\section{Continuous spins and fixed-phase projection in a two-electron bond}

\subsection{Representation and general statement}

Set $\hbar=1$. Each electron carries a coordinate $s\in[0,2\pi)$ with measure $ds/(2\pi)$, and
\begin{equation}
\langle s|{\uparrow}\rangle=e^{is},\qquad
\langle s|{\downarrow}\rangle=e^{-is},\qquad
S_z=-\frac{i}{2}\,\partial_s .
\end{equation}
Since $\int_0^{2\pi}e^{i(n-n')s}\,ds/(2\pi)=\delta_{nn'}$ for integers $n,n'$, the two states are orthonormal, and their $S_z$ eigenvalues are $\pm1/2$. A spinor $\chi=\chi_\uparrow(\mathbf r)e^{is}+\chi_\downarrow(\mathbf r)e^{-is}$ obeys $\partial_s^2\chi=-\chi$. A determinant is linear in the row of electron $i$, so it obeys the same equation in each $s_i$. The operator
\begin{equation}
H_s=-\frac{1}{2\mu_s}\sum_i\left(\partial_{s_i}^2+1\right),
\end{equation}
with a spin mass $\mu_s>0$ of dimension inverse energy, therefore annihilates every spinor determinant. It also annihilates any trial function $\Psi_T$ that is a sum of determinants times a spin-independent factor.

Let $H=-b\nabla^2+V+W$, where $b>0$, $\nabla$ acts on all spatial coordinates, $V$ is real and local, and $W$ is a Hermitian nonlocal spin-orbit pseudopotential. Adding $H_s$ leaves the trial local energy unchanged:
\begin{equation}
E_L=\frac{(H+H_s)\Psi_T}{\Psi_T}=\frac{H\Psi_T}{\Psi_T}.
\end{equation}

Two premises define the projection. First, with $\Psi_T=\rho_Te^{i\Phi}$, the projected function is $\rho e^{i\Phi}$, where $\rho$ is real and vanishes on the nodes of $\Psi_T$; after division by $e^{i\Phi}$ the real part of the imaginary-time equation is kept. Second, $W$ is localized on $\Psi_T$. The amplitude then evolves as $\partial_\tau\rho=-(H_{\rm FP}-E_r)\rho$, with a reference energy $E_r$ and
\begin{equation}
H_{\rm FP}=-b\nabla^2+b|\nabla\Phi|^2+V+\mathrm{Re}\,\frac{W\Psi_T}{\Psi_T}
+H_s+\frac{1}{2\mu_s}\sum_i(\partial_{s_i}\Phi)^2 .
\label{eq:hfp}
\end{equation}
By construction $H_{\rm FP}\rho_T=(\mathrm{Re}\,E_L)\rho_T$. The walker density $f=\rho_T\rho$ consequently satisfies
\begin{equation}
\begin{split}
\partial_\tau f={}&b\nabla\cdot(\nabla f-2f\nabla\ln\rho_T)
+\frac{1}{2\mu_s}\sum_i\partial_{s_i}\left(\partial_{s_i}f-2f\,\partial_{s_i}\ln\rho_T\right)\\
&-(\mathrm{Re}\,E_L-E_r)f .
\end{split}
\end{equation}
Each spin coordinate has diffusion constant $1/(2\mu_s)$ and drift velocity $\mu_s^{-1}\partial_{s_i}\ln\rho_T$, while the branching rate contains no $\mu_s$.

Putting $\rho=\rho_Tg$ and integrating by parts gives the lowest eigenvalue of $H_{\rm FP}$ as
\begin{equation}
E_{\rm FP}=\min_g\frac{\left\langle b|\nabla g|^2+(2\mu_s)^{-1}\sum_i(\partial_{s_i}g)^2+g^2\,\mathrm{Re}\,E_L\right\rangle}{\langle g^2\rangle},
\end{equation}
where the averages carry the weight $\rho_T^2$. The gradient terms are nonnegative, and three statements follow.
\begin{enumerate}
\item[(i)] If $\mathrm{Re}\,E_L$ is constant, $E_{\rm FP}$ equals that constant for every $\mu_s$.
\item[(ii)] The choice $g=1$ gives $E_{\rm FP}\le E_V$, where $E_V=\langle\mathrm{Re}\,E_L\rangle$ is the variational energy of $\Psi_T$.
\item[(iii)] $E_{\rm FP}$ cannot rise when $\mu_s$ increases.
\end{enumerate}

\subsection{The model and its spectrum}

The model is a single $\sigma$ bond of a group-IV dimer of the Sn$_2$ type, with two noninteracting electrons. The spatial coordinate of each is the azimuth $\varphi$ about the bond axis, with measure $d\varphi/(2\pi)$. One $\sigma$ and two $\pi$ orbitals are represented, with Condon--Shortley phases, by
\begin{equation}
\langle\varphi|0\rangle=1,\qquad \langle\varphi|{\pm1}\rangle=\mp e^{\pm i\varphi}.
\end{equation}
The one-electron Hamiltonian is
\begin{equation}
h=-t\left(\partial_\varphi^2+1\right)+\lambda\,\mathbf L\cdot\mathbf S,\qquad t>\lambda/2>0 .
\end{equation}
Here $\mathbf L$ acts as the $l=1$ angular momentum on the three orbitals and as zero on $e^{im\varphi}$ with $|m|\ge2$. The second term is thus a nonlocal projector and plays the part of $W$, and $b=t$. The first term places $\sigma$ at $-t$, $\pi$ at zero and all other orbitals at $3t$ or above. Each separated atom is defined as the three-orbital shell with $\lambda\,\mathbf L\cdot\mathbf S$ alone, holding one electron in the $j=1/2$ level at $-\lambda$.

The states $|{+1},\uparrow\rangle$ and $|{-1},\downarrow\rangle$ lie at $\lambda/2$. In each of the pairs $(|0,\uparrow\rangle,|{+1},\downarrow\rangle)$ and $(|0,\downarrow\rangle,|{-1},\uparrow\rangle)$,
\begin{equation}
h=\begin{pmatrix}-t&v\\ v&-\lambda/2\end{pmatrix},\qquad v=\frac{\lambda}{\sqrt2}.
\end{equation}
The lower eigenvalue is
\begin{equation}
\varepsilon=-\frac12\left(t+\frac{\lambda}{2}+\Delta\right),\qquad
\Delta=\sqrt{(t-\lambda/2)^2+2\lambda^2},
\end{equation}
with eigenvector $(\cos\beta,-\sin\beta)$, where $\tan2\beta=2v/(t-\lambda/2)$ and $0<\beta<\pi/4$. The lowest Kramers pair is therefore
\begin{equation}
\chi_\pm=\cos\beta\,e^{\pm is}\pm\sin\beta\,e^{\pm i(\varphi-s)} .
\end{equation}
Filling it gives the energy $2\varepsilon$ and the binding energy
\begin{equation}
D=-2\lambda-2\varepsilon=t-\frac{3\lambda}{2}+\Delta .
\end{equation}

We assume $t=1.0$ eV and $\lambda=0.3$ eV; all numbers below belong to this model. Then $\varepsilon=-1.050$ eV, the $\pi$ weight is $\sin^2\beta=0.0526$, and $D=1.500$ eV. Without spin-orbit coupling the binding energy would be $2t=2.000$ eV. The coupling weakens the bond because it lowers the two atoms by 0.600 eV and the dimer by the smaller amount 0.100 eV.

\subsection{The eigenstate as trial function}

With $s_{12}=s_1-s_2$, $\varphi_{12}=\varphi_1-\varphi_2$ and
\begin{equation}
X=\cos(\varphi_1-s_1-s_2)-\cos(\varphi_2-s_1-s_2),
\end{equation}
the unnormalized determinant $\chi_+(1)\chi_-(2)-\chi_-(1)\chi_+(2)$ is
\begin{equation}
\Psi_\beta=2i\left[\cos^2\beta\,\sin s_{12}-\sin^2\beta\,\sin(\varphi_{12}-s_{12})\right]+X\sin2\beta .
\label{eq:det}
\end{equation}
Each term changes sign under $\partial_{s_1}^2$ and under $\partial_{s_2}^2$, so $H_s\Psi_\beta=0$. The local energy is the constant $2\varepsilon$, and by (i) the projection returns the binding energy $D$ for every $\mu_s$.

The cancellation inside Eq.~\eqref{eq:hfp} can be followed on the single spinor $\chi_+$. With $u=\varphi-2s$,
\begin{equation}
\rho_T^2=1+\sin2\beta\cos u,\qquad
\partial_s\Phi=\frac{\cos2\beta}{\rho_T^2},\qquad
\partial_s\ln\rho_T=\frac{\sin2\beta\,\sin u}{\rho_T^2}.
\end{equation}
A second derivative of the amplitude gives
\begin{equation}
\frac{H_s\rho_T}{\rho_T}=-\frac{\cos^22\beta}{2\mu_s\rho_T^4}=-\frac{(\partial_s\Phi)^2}{2\mu_s}.
\end{equation}
At an assumed $1/\mu_s=1$ eV, the phase potential $(\partial_s\Phi)^2/(2\mu_s)$ varies between 0.191 and 1.31 eV around the circle. The amplitude term cancels it at every point, so the spin drifts and diffuses with no contribution to the branching rate.

\subsection{The singlet as trial function}

Setting $\beta=0$ in Eq.~\eqref{eq:det}, while keeping $\lambda$ in $h$, gives the $\sigma^2$ singlet
\begin{equation}
\Psi_0=e^{i(s_1-s_2)}-e^{-i(s_1-s_2)}=2i\sin(s_1-s_2),
\end{equation}
whose norm is $\sqrt2$. The pseudopotential acts on the $\sigma$ orbital as $We^{\pm is}=\mp v\,e^{\pm i(\varphi-s)}$, so that
\begin{equation}
E_L=-2t+\frac{ivX}{\sin s_{12}} .
\end{equation}
The spin-orbit part is purely imaginary. By (i), $E_{\rm FP}=-2t$ for every $\mu_s$. Measured from the same atomic energy $-2\lambda$, the binding energy is $2t-2\lambda=1.400$ eV. It falls short of $D$ by $\Delta-t+\lambda/2=100$ meV, which is the whole spin-orbit energy of the dimer.

The phase of $\Psi_0$ is constant between its nodes, and the drift velocities of $s_1$ and $s_2$ are $\pm\mu_s^{-1}\cot s_{12}$, directed away from the nearest node. On functions of $y=s_{12}$ that vanish at $y=0$ and $y=\pi$, Eq.~\eqref{eq:hfp} reduces to $-2t-\mu_s^{-1}(\partial_y^2+1)$, with
\begin{equation}
\rho_n=\sin ny,\qquad E_n=-2t+\frac{n^2-1}{\mu_s},\qquad n=1,2,\dots
\end{equation}
The distribution of $y$ relaxes to $(2/\pi)\sin^2y$, and its slowest transient decays at the rate $3/\mu_s$. The spin mass sets this rate and drops out of the lowest level.

\subsection{A trial function with varying local energy}

Keep one electron in the bond and take $\Psi_T=e^{is}$. Then $\rho_T=1$, $\Phi=s$ and $E_L=-t-ve^{iu}$, so that $E_V=-t$ and
\begin{equation}
H_{\rm FP}=-t\,\partial_\varphi^2-\frac{1}{2\mu_s}\partial_s^2-t-v\cos u .
\end{equation}
The ground state is positive and nondegenerate. It is therefore invariant under the symmetry $(\varphi,s)\to(\varphi+2\delta,s+\delta)$ and is a function of $u$, on which the derivative terms act as $-\kappa\,\partial_u^2$ with $\kappa=t+2/\mu_s$. The substitution $u=2z+\pi$ gives Mathieu's equation $\rho''+(a-2q\cos2z)\rho=0$, with $q=2v/\kappa$ and $a=4(E_{\rm FP}+t)/\kappa$. Hence
\begin{equation}
E_{\rm FP}=-t+\frac{\kappa}{4}\,a_0\!\left(\frac{2v}{\kappa}\right),
\end{equation}
where $a_0(q)$ is the lowest characteristic value for solutions of period $\pi$. Since $a_0=-q^2/2+O(q^4)$, the limit $\mu_s\to0$ returns $E_V$. Three assumed spin masses give:
\begin{center}
\begin{tabular}{ccc}
\hline
$1/\mu_s$ (eV) & $q$ & $E_{\rm FP}-E_V$ (meV)\\
\hline
10 & 0.0202 & $-1.07$\\
1 & 0.141 & $-7.48$\\
0.1 & 0.354 & $-18.50$\\
\hline
\end{tabular}
\end{center}
The energies lie below $E_V$ and fall as $\mu_s$ grows, in agreement with (ii) and (iii). All three remain above the eigenvalue of $h$, which lies at $\varepsilon-E_V=-50.0$ meV.

A step near $1/\mu_s=t/2$, where the two terms of $\kappa$ are equal, separates light spins, for which $E_{\rm FP}$ approaches $E_V$, from heavy spins, for which it levels off well above $\varepsilon$. The figure shows $E_{\rm FP}-E_V$ against $1/\mu_s$ for $\Psi_T=e^{is}$ at $t=1.0$ eV and $\lambda=0.3$ eV, together with the leading term in $q$, $-v^2/(2\kappa)$. This term follows the Mathieu solution closely and tends to $-22.5$ meV as $\mu_s\to\infty$, so even a very heavy spin recovers less than half of the distance from $E_V$ to $\varepsilon$.

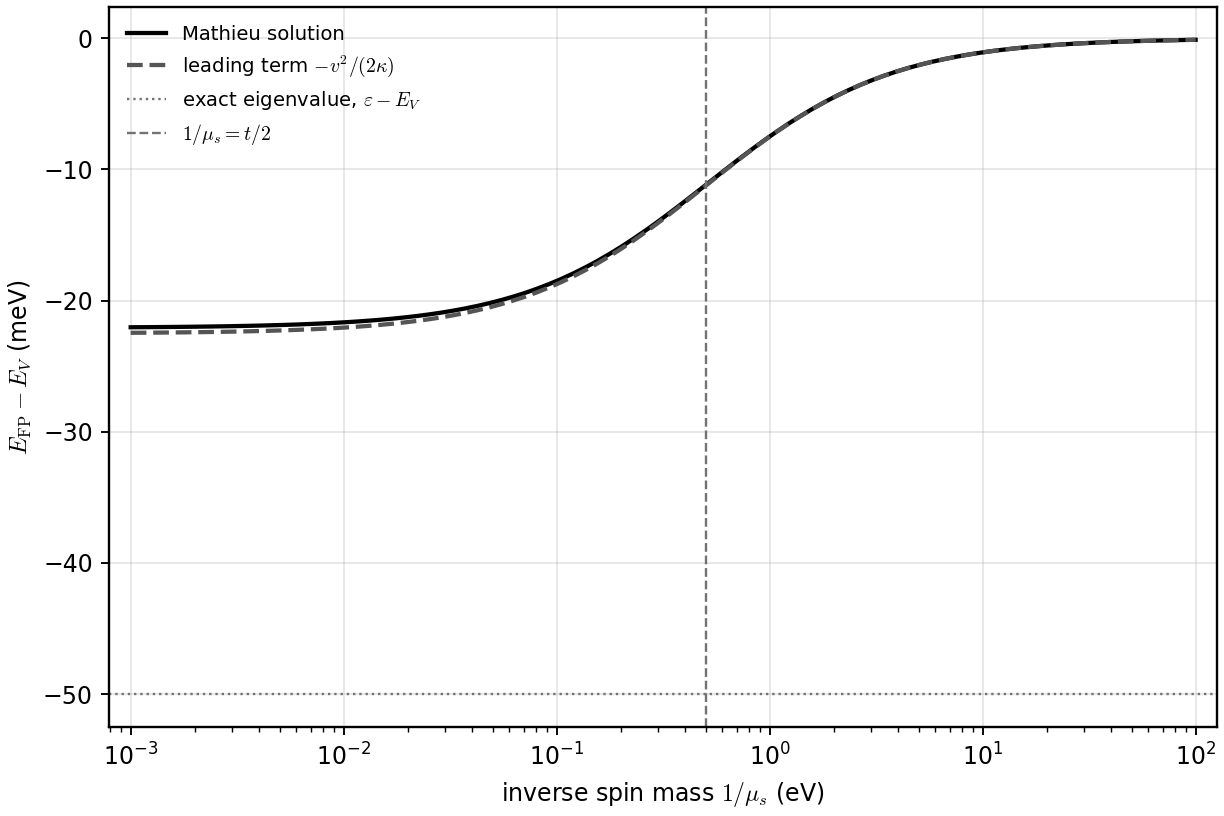

The added term leaves the local energy of all three trial functions unchanged. The projected energy is independent of $\mu_s$ for the two trial functions with constant $\mathrm{Re}\,E_L$, and depends on $\mu_s$ for the one whose $\mathrm{Re}\,E_L$ varies with the spin coordinate.